# How much MoO₂(OH)₂ can metallic molybdenum release?

Steam in hydrogen turns molybdenum into a vapour, MoO₂(OH)₂, and above a certain steam-to-hydrogen ratio it also turns the metal into MoO₂. The second reaction sets a ceiling on the first for as long as the metal stays unoxidised. A model with three levels shows this in closed form.

## Conventions

The temperature $T$ is fixed, the gases are ideal, and the solids are pure phases of unit activity. The pressures $p_{\rm H_2O}$ and $p_{\rm H_2}$ are partial pressures at equilibrium, held by the gas supply. Define

$$R=\frac{p_{\rm H_2O}}{p_{\rm H_2}},\qquad h=\frac{p_{\rm H_2O}}{p^\circ},$$

with standard pressure $p^\circ$ = 100000 Pa. The pressure of MoO₂(OH)₂ is $p$. Energies are Gibbs energies per molybdenum atom.

## The three-level model

Let one molybdenum atom have three possible states: in the metal, in MoO₂, or in a vapour molecule. The oxygen and hydrogen it needs come from the gas:

$$\mathrm{Mo(s)+2\,H_2O\rightleftharpoons MoO_2(s)+2\,H_2},$$

$$\mathrm{Mo(s)+4\,H_2O\rightleftharpoons MoO_2(OH)_2(g)+3\,H_2}.$$

Let $G_{\rm o}$ and $G_{\rm v}$ be the standard Gibbs energies of these two reactions. Measured from the metal, the levels are the reaction Gibbs energies at the actual pressures:

$$\Lambda_{\rm m}=0,$$

$$\Lambda_{\rm o}=G_{\rm o}-2k_BT\ln R,$$

$$\Lambda_{\rm v}=G_{\rm v}+k_BT\ln\frac{p}{p^\circ}-3k_BT\ln R-k_BT\ln h.$$

The last line follows from $p_{\rm H_2}/p^\circ=h/R$: the gas terms are $3\ln(h/R)-4\ln h=-3\ln R-\ln h$.

Each level has a task. The vapour level supplies the pressure sought, and the two solid levels supply the boundary between metal and oxide.

## Solution in closed form

**Step 1: find the stable solid.** The solid takes the lower of $\Lambda_{\rm m}$ and $\Lambda_{\rm o}$. They are equal at

$$R_{\rm eq}=\exp\!\left(\frac{G_{\rm o}}{2k_BT}\right).$$

For $R<R_{\rm eq}$ the oxide level is positive and the metal is stable. For $R>R_{\rm eq}$ the oxide is stable. At $R_{\rm eq}$ the two coexist.

**Step 2: equilibrate the vapour with the metal.** Moving an atom between solid and vapour then costs nothing, so $\Lambda_{\rm v}=0$. With $K=\exp(-G_{\rm v}/k_BT)$,

$$p=K\,R^{3}\,p_{\rm H_2O}\qquad(R\le R_{\rm eq}).$$

At fixed steam pressure this rises with $R$. Its largest value over stable metal is therefore reached at the end of the allowed range:

$$p^*=K\,R_{\rm eq}^{3}\,p_{\rm H_2O}
=p_{\rm H_2O}\exp\!\left(\frac{\tfrac32G_{\rm o}-G_{\rm v}}{k_BT}\right).$$

**Step 3: continue over the oxide.** Here $\Lambda_{\rm v}=\Lambda_{\rm o}$, which gives

$$p=K\,R_{\rm eq}^{2}\,R\,p_{\rm H_2O}\qquad(R\ge R_{\rm eq}).$$

At $R_{\rm eq}$ this equals $p^*$, so the pressure is continuous. Its logarithmic slope against $R$ drops from 3 to 1. The pressure still rises beyond the boundary: $p^*$ is the ceiling over the metal, and not the maximum over all solids.

## Numbers

Take $T$ = 1200 K and $p_{\rm H_2O}$ = 1000 Pa. The model uses the assumed values $G_{\rm o}$ = −0.16 eV and $G_{\rm v}$ = 1.35 eV at this temperature. The pressures below are therefore results of the model, not measured properties of molybdenum.

The boundary lies at $R_{\rm eq}$ = 0.461, which at this steam pressure means a hydrogen pressure of 2170 Pa. The vapour constant is $K$ = 2.14 × 10⁻⁶, and the ceiling is $p^*$ = 2.10 × 10⁻⁴ Pa.

| $R/R_{\rm eq}$ | $p_{\rm H_2}$ (Pa) | Stable solid | $p$ (Pa) | $p/p^*$ |
|---|---|---|---|---|
| 1/4 | 8670 | Mo | 3.28 × 10⁻⁶ | 1/64 |
| 1/2 | 4340 | Mo | 2.63 × 10⁻⁵ | 1/8 |
| 1 | 2170 | Mo and MoO₂ | 2.10 × 10⁻⁴ | 1 |
| 2 | 1080 | MoO₂ | 4.20 × 10⁻⁴ | 2 |

The last row shows why the stable solid must be identified first. The metal formula used at $2R_{\rm eq}$ would give $8p^*$, four times the equilibrium value over the oxide.

Step 3, the continuation over the oxide, appears as a kink when the equilibrium pressure $p$ is plotted against $R$ at $T$ = 1200 K and $p_{\rm H_2O}$ = 1000 Pa. Up to $R_{\rm eq}$ the equilibrium curve coincides with the metal formula and reaches $p^*$. Beyond it the equilibrium pressure rises more slowly, and the metal formula overestimates it by a growing factor.

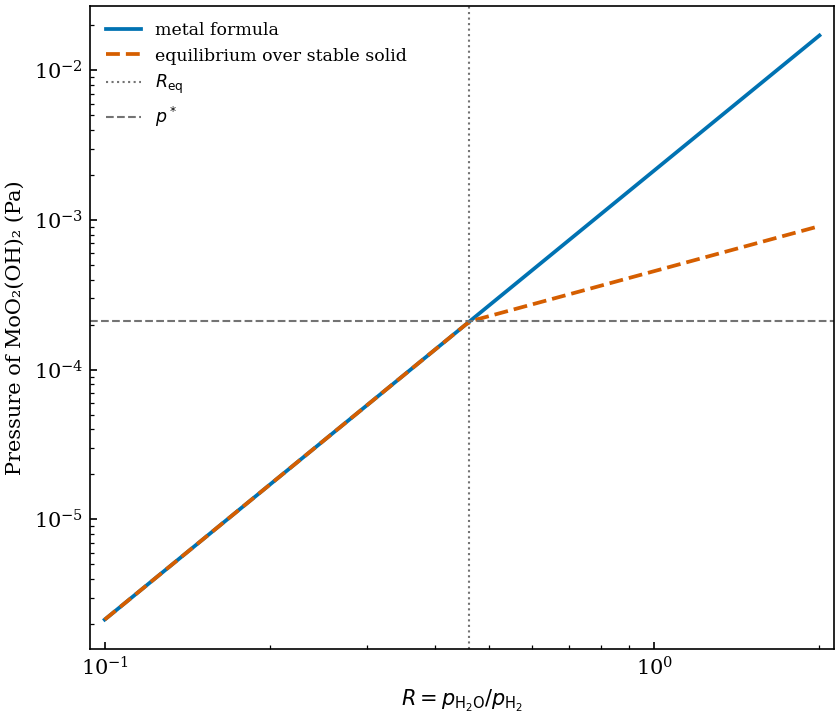

## Comparison with the general statement

For a metal M and a vapour MO$_a$H$_b$, the balanced reaction is

$$\mathrm{M(s)}+a\,\mathrm{H_2O}\rightleftharpoons \mathrm{MO}_a\mathrm{H}_b\mathrm{(g)}+\left(a-\tfrac b2\right)\mathrm{H_2}.$$

With $K$ now the equilibrium constant of this reaction, mass action gives

$$\frac{p}{p^\circ}=K\,\frac{h^a}{(h/R)^{a-b/2}}=K\,R^{\,a-b/2}\,h^{\,b/2}.$$

At fixed $T$ and $h$,

$$\frac{\partial\ln p}{\partial\ln R}=a-\frac b2 .$$

If $a>b/2$, the pressure rises with $R$ until the metal ceases to be stable. For an oxide MO$_n$ with standard oxidation Gibbs energy $G_n$ per metal atom, the metal is stable against it while $G_n-nk_BT\ln R\ge0$. The limit is thus $R_{\rm eq}=\exp(G_n/nk_BT)$. If several oxides can form, the smallest of their limits applies. The ceiling is

$$\frac{p^*}{p^\circ}=K\,R_{\rm eq}^{\,a-b/2}\,h^{\,b/2}.$$

The model matches this term by term:

| Quantity | General | MoO₂(OH)₂ with Mo and MoO₂ |
|---|---|---|
| Composition | $a,\ b,\ n$ | 4, 2, 2 |
| Exponent of $R$ over metal | $a-b/2$ | 3 |
| Exponent of $R$ over oxide | $a-n-b/2$ | 1 |
| Exponent of steam pressure at fixed $R$ | $b/2$ | 1 |

The condition $a>b/2$ holds for each hydroxide or oxyhydroxide MO$_x$(OH)$_y$ with $x\ge0$ and $y>0$. There $a=x+y$ and $b=y$, so $a-b/2=x+y/2>0$.

## Two planning questions

**How much more hydrogen cuts the vapour pressure to one tenth of the ceiling?** Start at the boundary and keep the steam pressure fixed. Over the metal $p\propto p_{\rm H_2}^{-3}$, so hydrogen must rise by the factor $10^{1/3}$ = 2.15. In the model this means 4670 Pa of hydrogen.

**Does the ceiling move if the sum of steam and hydrogen pressures is fixed instead?** Let the sum be $P$. Then $p_{\rm H_2O}=PR/(1+R)$, and over the metal

$$p=K\,P\,\frac{R^4}{1+R},\qquad
\frac{\partial\ln p}{\partial\ln R}=3+\frac1{1+R}>0 .$$

The largest value again lies at $R_{\rm eq}$. Its size is now $KP\,R_{\rm eq}^4/(1+R_{\rm eq})$, because the steam pressure at the boundary follows from $P$.